Dear colleague,

I shall show you that the Heitler--London construction, applied to two $1s$ orbitals of different size on one nucleus, proves that H$^-$ is bound and places the critical charge for binding two electrons below one.

\paragraph{Premises.}
I use atomic units, with lengths in bohr and energies in hartree. The nucleus is a fixed point charge $Z>0$, which I treat as a continuous parameter. The electrons are nonrelativistic and interact through Coulomb forces:
\begin{equation}
H=h(1)+h(2)+\frac{1}{r_{12}},\qquad h=-\frac12\nabla^2-\frac{Z}{r}.
\label{eq:H}
\end{equation}
The lowest eigenvalue of $h$ is $-Z^2/2$. By the Hunziker--van Winter--Zhislin theorem the continuous spectrum of $H$ begins at this energy, which belongs to one electron in the ground state of $h$ and the other at rest infinitely far away. I call the system bound if $H$ has an eigenvalue below this threshold, and I define the critical charge $Z_c$ as the infimum of the charges for which it has one. By the variational principle, a normalised trial function with $\langle H\rangle<-Z^2/2$ proves binding.

I take a spin singlet, so the spatial function is symmetric. From two real, normalised orbitals with overlap $S=\langle\phi_a|\phi_b\rangle$ I form
\begin{equation}
\Psi=\frac{\phi_a(1)\phi_b(2)+\phi_b(1)\phi_a(2)}{\sqrt{2(1+S^2)}}.
\label{eq:psi}
\end{equation}
This is normalised because each product has unit norm and the two products have overlap $S^2$. With equal $1s$ orbitals on the two protons of H$_2$, it is the Heitler--London function. The split-shell function has both orbitals on the same nucleus, with different exponents:
\begin{equation}
\phi_a=\sqrt{\frac{a^3}{\pi}}\,e^{-ar},\qquad \phi_b=\sqrt{\frac{b^3}{\pi}}\,e^{-br},\qquad a\ge b>0.
\label{eq:orb}
\end{equation}

\paragraph{The energy.}
Since $H$ is symmetric in the electrons, the two diagonal terms of $E=\langle\Psi|H|\Psi\rangle$ are equal, and so are the two cross terms. When $h$ acts on one electron, the integral over the other gives 1 in a diagonal term and $S$ in a cross term. With $h_{ab}=\langle\phi_a|h|\phi_b\rangle$, therefore,
\begin{equation}
E=\frac{h_{aa}+h_{bb}+J+2Sh_{ab}+K}{1+S^2},
\label{eq:HL}
\end{equation}
where the Coulomb and exchange integrals are
\begin{equation}
J=\iint\frac{\phi_a^2(1)\,\phi_b^2(2)}{r_{12}}\,d^3r_1\,d^3r_2,\qquad
K=\iint\frac{\phi_a(1)\phi_b(1)\,\phi_a(2)\phi_b(2)}{r_{12}}\,d^3r_1\,d^3r_2.
\end{equation}
The shape of the orbitals has not entered. If you put the attraction of two protons into $h$ and add their mutual repulsion, \eqref{eq:HL} is the Heitler--London energy of H$_2$.

For the orbitals \eqref{eq:orb} I use $\int_0^\infty r^ne^{-pr}dr=n!/p^{n+1}$. The cases $n=2$ and $n=1$ give
\begin{equation}
S=\frac{8(ab)^{3/2}}{(a+b)^3},\qquad
\langle\phi_a|r^{-1}|\phi_b\rangle=\frac{4(ab)^{3/2}}{(a+b)^2}=kS,\qquad k\equiv\frac{a+b}{2}.
\label{eq:S}
\end{equation}
After an integration by parts the kinetic integral is $\frac12\int\nabla\phi_a\cdot\nabla\phi_b\,d^3r$. It equals $abS/2$, because $d\phi_a/dr=-a\phi_a$ and likewise for $\phi_b$. The diagonal elements follow on setting the exponents equal, so
\begin{equation}
h_{aa}=\frac{a^2}{2}-Za,\qquad h_{bb}=\frac{b^2}{2}-Zb,\qquad 2Sh_{ab}=S^2\,[ab-Z(a+b)].
\label{eq:one}
\end{equation}

For $J$ I need the potential of the spherical density $\phi_a^2$. By the shell theorem, charge inside the radius $r$ acts as if it were at the centre, and a shell of radius $x>r$ contributes its charge divided by $x$:
\begin{equation}
V_a(r)=\frac{4a^3}{r}\int_0^r x^2e^{-2ax}dx+4a^3\int_r^\infty xe^{-2ax}dx
=\frac1r-\left(a+\frac1r\right)e^{-2ar}.
\end{equation}
Averaging this over the density $\phi_b^2$ gives
\begin{equation}
J=4b^3\int_0^\infty r^2e^{-2br}V_a(r)\,dr
=b-\frac{b^3}{(a+b)^2}-\frac{ab^3}{(a+b)^3}
=\frac{ab(a^2+3ab+b^2)}{(a+b)^3}.
\label{eq:J}
\end{equation}
The exchange integral needs no new integration. The overlap density is $\phi_a\phi_b=S\phi_k^2$, where $\phi_k$ is the normalised $1s$ orbital with the mean exponent $k$. By \eqref{eq:J} with both exponents equal to $k$, two densities $\phi_k^2$ repel with the energy $5k/8$. Hence
\begin{equation}
K=\frac58\,kS^2=\frac{20a^3b^3}{(a+b)^5}.
\label{eq:K}
\end{equation}
Inserting \eqref{eq:one} into \eqref{eq:HL}, I obtain the split-shell energy
\begin{equation}
E(a,b)=\frac{\frac12(a^2+b^2)-Z(a+b)+J+S^2\,[ab-Z(a+b)]+K}{1+S^2},
\label{eq:E}
\end{equation}
with $S$, $J$ and $K$ from \eqref{eq:S}, \eqref{eq:J} and \eqref{eq:K}.

\paragraph{In and out instead of left and right.}
For two distinct orbitals, define the orthonormal pair $\chi_\pm=(\phi_a\pm\phi_b)/\sqrt{2(1\pm S)}$. You can check by multiplying out that \eqref{eq:psi} becomes
\begin{equation}
\Psi=\frac{(1+S)\,\chi_+(1)\chi_+(2)-(1-S)\,\chi_-(1)\chi_-(2)}{\sqrt{2(1+S^2)}}.
\label{eq:nat}
\end{equation}
This expansion is diagonal, so $\chi_\pm$ are the natural orbitals, the eigenfunctions of the one-electron density matrix. Their occupations are twice the squared coefficients:
\begin{equation}
n_\pm=\frac{(1\pm S)^2}{1+S^2}.
\label{eq:occ}
\end{equation}
In H$_2$ these are the bonding and antibonding orbitals, and $\chi_-$ changes sign on the plane midway between the protons. For the split shell it changes sign on the sphere where $\phi_a=\phi_b$, whose radius is
\begin{equation}
r_0=\frac{3\ln(a/b)}{2(a-b)}.
\label{eq:node}
\end{equation}
In both cases $\chi_+$ is positive. The second term of \eqref{eq:nat} therefore lowers the amplitude when the electrons are on the same side of the node and raises it when they are on opposite sides. Left and right in the molecule become inside and outside in the atom.

The same counting of diagonal and cross terms as in \eqref{eq:HL} measures this correlation. It gives $\langle r_1^{-1}\rangle=\langle r_2^{-1}\rangle=k$ and $\langle r_1^{-1}r_2^{-1}\rangle=(ab+k^2S^2)/(1+S^2)$, so that
\begin{equation}
\langle r_1^{-1}r_2^{-1}\rangle-\langle r_1^{-1}\rangle\langle r_2^{-1}\rangle=-\frac{(a-b)^2}{4(1+S^2)}.
\end{equation}
The inverse radii are anticorrelated whenever the exponents differ.

\paragraph{The condition for binding.}
To separate the overall size from the splitting, I write
\begin{equation}
a=k\left(1+\sqrt{1-u}\right),\qquad b=k\left(1-\sqrt{1-u}\right),\qquad u=\frac{4ab}{(a+b)^2},\qquad 0<u\le1.
\label{eq:ab}
\end{equation}
Then $ab=k^2u$, $\frac12(a^2+b^2)=k^2(2-u)$, $S^2=u^3$, $J=ku(4+u)/8$ and $K=5ku^3/8$. Equation \eqref{eq:E} becomes a sum of kinetic energy, nuclear attraction and electron repulsion:
\begin{equation}
E=k^2\tau-2Zk+kw,\qquad
\tau(u)=\frac{2-u+u^4}{1+u^3},\qquad
w(u)=\frac{u(4+u+5u^2)}{8(1+u^3)}.
\label{eq:scaled}
\end{equation}
Here $\tau>0$. If $2Z\le w$, the energy is positive for every $k>0$ and stays above the threshold. If $2Z>w$, the parabola in $k$ has its minimum at
\begin{equation}
k=\frac{2Z-w}{2\tau},\qquad E(u)=-\frac{(2Z-w)^2}{4\tau}.
\label{eq:Eu}
\end{equation}
The inequality $E(u)<-Z^2/2$ is then equivalent to $2Z-w>Z\sqrt{2\tau}$. Since
\begin{equation}
2-\tau=\frac{u(1+2u^2-u^3)}{1+u^3}>0,
\label{eq:gap}
\end{equation}
I may divide by $2-\sqrt{2\tau}$ to solve for $Z$. Multiplying numerator and denominator by $2+\sqrt{2\tau}$ puts the condition in the form
\begin{equation}
Z>Z_b(u)=\frac{w}{2-\sqrt{2\tau}}=\frac{(4+u+5u^2)\left(2+\sqrt{2\tau}\right)}{16\,(1+2u^2-u^3)}.
\label{eq:Zb}
\end{equation}
This condition implies $2Z>w$, so it is sufficient for binding by itself.

You can evaluate three cases by hand. The unsplit shell, $u=1$, has $\tau=1$ and $w=5/8$, so $E=-(Z-5/16)^2$ and $Z_b=5(2+\sqrt2)/16>1$. It fails to bind H$^-$. In the limit $u\to0$, where the outer orbital becomes infinitely larger than the inner one, $\tau\to2$ and $Z_b\to1$. Between them, $u=1/2$ gives $\tau=25/18$, $\sqrt{2\tau}=5/3$ and $w=23/72$, hence
\begin{equation}
Z_b(1/2)=\frac{23}{24}<1.
\end{equation}
This proves that H$^-$ is bound. Moreover, $Z_b$ is continuous and is lower at $u=1/2$ than at either end of the interval, so it attains its minimum at an interior point $u_*$. Every charge above that minimum binds two electrons:
\begin{equation}
Z_c\le Z_*\equiv Z_b(u_*)\le\frac{23}{24}.
\label{eq:bound}
\end{equation}
Because $0<u_*<1$, the two exponents at $Z_*$ are distinct and both are nonzero.

\paragraph{What the cross terms contribute.}
The bare product $\phi_a(1)\phi_b(2)$ has the energy $h_{aa}+h_{bb}+J$. This has the form \eqref{eq:scaled} with $\tau_0=2-u$ and $w_0=u(4+u)/8$, and the steps leading to \eqref{eq:Zb} give its threshold charge as
\begin{equation}
Z_0(u)=\frac{(4+u)\left(2+\sqrt{4-2u}\right)}{16}>\frac{(4+u)(4-2u/3)}{16}=1+\frac{u(2-u)}{24}>1.
\end{equation}
The first inequality holds because $4-2u-(2-2u/3)^2=2u(3-2u)/9>0$. Thus no choice of exponents binds H$^-$ without the cross terms. At fixed exponents they leave the nuclear attraction $-2Zk$ unchanged, while
\begin{equation}
\tau-\tau_0=-\frac{2u^3(1-u)}{1+u^3},\qquad
w-w_0=\frac{u^3(1-u)(5+u)}{8(1+u^3)}.
\end{equation}
For $u<1$ they raise the repulsion and lower the kinetic energy. It is this kinetic gain that takes $\Psi$ below the threshold for $Z_*<Z\le1$.

The dip of $Z_b(u)$ below one, down to $Z_*=0.9538$ at $u_*=0.600$, is what proves H$^-$ bound, and you can see in the plot that $Z_0(u)$ of the bare product has no such dip. With the scale $k$ optimised at each $u$, either trial function lies below the threshold for the charges above its curve. The curves meet in the limit $u\to0$ and at the unsplit shell $u=1$, where the cross terms leave the energy unchanged.

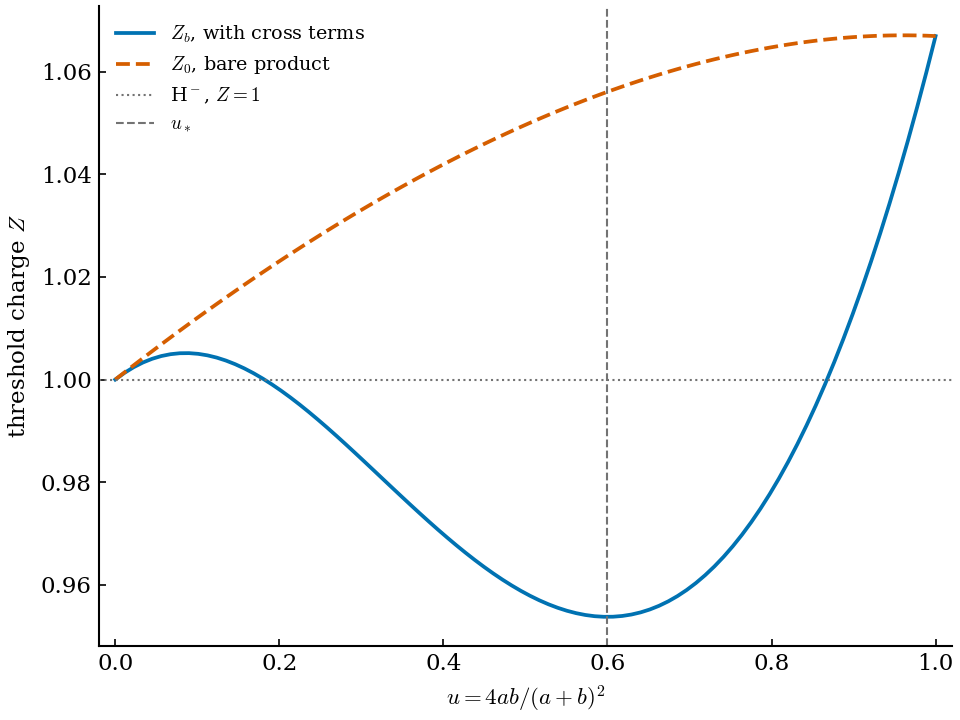

\paragraph{The onset of binding.}
For $Z\ge Z_*$ let $E_{\min}(Z)$ be the minimum of \eqref{eq:E}, and let $D=-Z^2/2-E_{\min}$. By the variational principle, $D$ is a lower bound on the energy needed to detach one electron. Along a minimum that moves smoothly with $Z$, the changes of $a$ and $b$ drop out of $dE_{\min}/dZ$, because $E$ is stationary in both. Equation \eqref{eq:scaled} then gives $dE_{\min}/dZ=-2k$, and so
\begin{equation}
\frac{dD}{dZ}=a+b-Z.
\label{eq:slope}
\end{equation}
At $Z_*$ we have $D=0$ and $2Z_*-w=Z_*\sqrt{2\tau}$, so \eqref{eq:Eu} gives $a+b=2Z_*/\sqrt{2\tau}$. This exceeds $Z_*$ by \eqref{eq:gap}. The bound $D$ therefore rises linearly from zero.

\paragraph{Numerical illustration.}
I follow the ion from $Z_*$ up to $Z=1$. Minimising \eqref{eq:Zb} numerically gives $u_*=0.600$ and $Z_*=0.9538$, against a threshold charge of $1.0669$ for the unsplit shell. By \eqref{eq:slope}, $D$ starts with a slope of $0.249$ hartree per unit charge. For the larger charges I minimise \eqref{eq:Eu} over $u$, recover the exponents from \eqref{eq:ab}, and evaluate \eqref{eq:node} and \eqref{eq:occ}. In the table, exponents are in inverse bohr, $r_0$ is in bohr, $E_{\min}$ is in hartree and $D$ is in millihartree.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$Z$ & $a$ & $b$ & $r_0$ & $n_-$ & $E_{\min}$ & $D$\\
\hline
$0.9538$ & $0.982$ & $0.221$ & $2.94$ & $0.236$ & $-0.4548$ & $0$\\
$0.9600$ & $0.990$ & $0.231$ & $2.88$ & $0.219$ & $-0.4624$ & $1.6$\\
$0.9800$ & $1.015$ & $0.259$ & $2.71$ & $0.181$ & $-0.4873$ & $7.1$\\
$1.0000$ & $1.039$ & $0.283$ & $2.58$ & $0.154$ & $-0.5133$ & $13.3$\\
\hline
\end{tabular}
\end{center}

Reading upwards towards $Z_*$, you see the outer orbital expand, the node move outwards and the occupation of $\chi_-$ grow. The last row is H$^-$. Its best unsplit shell has the energy $-0.4727$ hartree, above the threshold of $-1/2$ hartree. Splitting the shell into $a=1.039$ and $b=0.283$ lowers this to $-0.5133$ hartree, so the energy you must supply to detach an electron from the ion described by \eqref{eq:H} is at least $0.36$ eV.